**The need.** Islands are to start mainly on the left half of a 20 nm wide terrace between two parallel atomic steps. Of the dimers that seed them, at least 65% must form at $x<10$ nm. The whole terrace must also produce dimers at least 4 times as fast as it does with two clean steps. Deposition rate and temperature (800 K) are fixed. You may passivate neither step, the left one, or both.

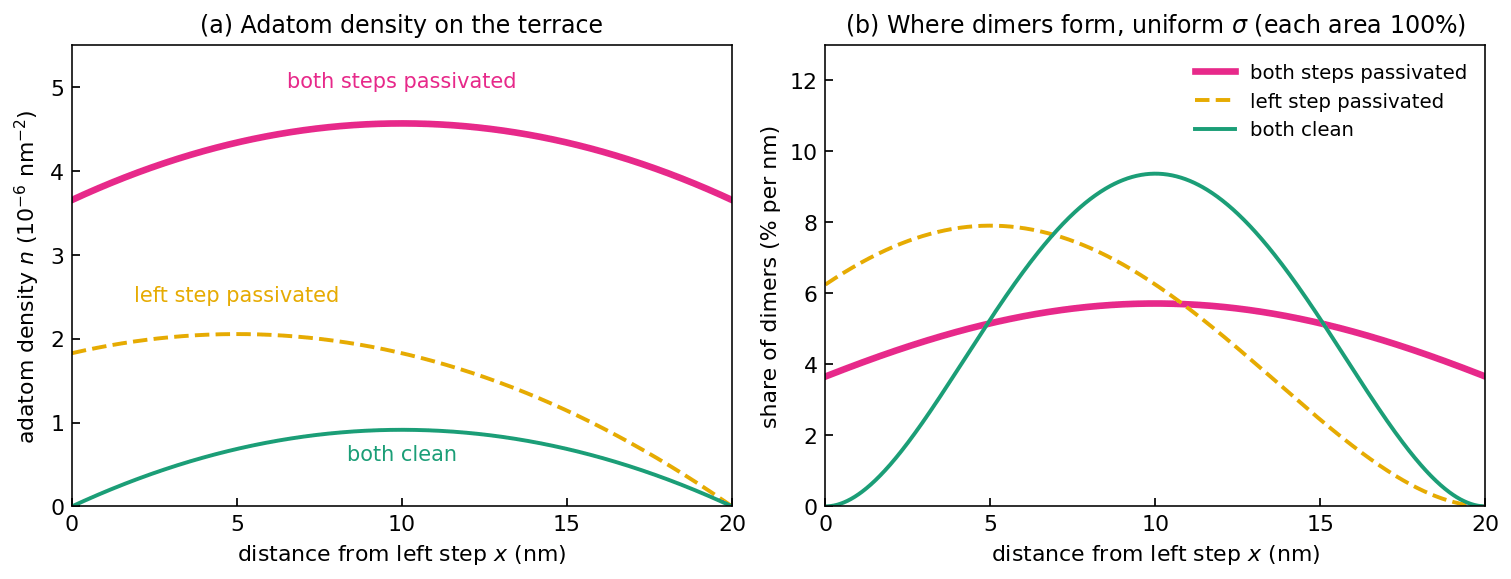

The curves come from a steady-state diffusion model with rough, round inputs. A clean step absorbs every adatom that reaches it; a passivated one takes them up slowly. Its attachment length is $\ell=D/k=20$ nm, where $D$ is the diffusion coefficient and $k$ the step's uptake velocity. Dimers are stable and form at the local rate $\sigma D n^2$, where $n$ is the adatom density and $\sigma$ the capture number, taken as the same everywhere and for all three options.

**Position.** In panel (b), two of the curves are mirror-symmetric about 10 nm, so each puts exactly half its dimers on the left. Both fail. For the dashed curve, read the heights $s$ at 0, 5 and 10 nm and estimate the area with Simpson's rule:

$$\text{left share}\approx\frac{10\ \text{nm}}{6}\,(s_0+4s_5+s_{10})$$

You should get about 73%.

**Total rate.** Neither panel plots this, but together they contain it. A share is the local rate divided by the total, so the total is proportional to $n^2/s$ at any position where $s$ isn't zero. Use $x=10$ nm. In panel (a), passivating the left step doubles the density there, which multiplies the local rate by 4. Now compare the dashed and teal heights at 10 nm in panel (b). The local share has fallen, so the total must have grown by more than the local rate:

$$\frac{\text{total, left passivated}}{\text{total, both clean}}\approx 4\times\frac{s_\text{clean}}{s_\text{left}}\approx 6$$

The same sum for two passivated steps gives about 40. That option wins easily on rate, but it can't favour one side.

**The choice: passivate only the left step, with $\ell=20$ nm.** The clean right step drains its side of the terrace, while adatoms linger on the left.

| Requirement | Needed | Estimated | Margin |
|---|---:|---:|---:|
| Dimers on left half | 65% | 73% | 8 percentage points |
| Total rate relative to clean | 4 | 6 | factor 1.5 |

**What the margin can absorb.** Weaker passivation shortens $\ell$ and drains the left side too. In the same model, the rate falls to the required 4 at $\ell\approx11$ nm, while the left share still exceeds 65%. So $\ell$ may shrink by almost half.

At fixed $\ell$, $n$ scales as $1/D$, so the dimer rate scales as $\sigma/D$, which may drop to two thirds of its clean-step value. A drop in $\sigma$ is a real possibility if every encounter between adatoms makes a dimer. Adatoms emitted by the steps, also left out, would eat into both margins.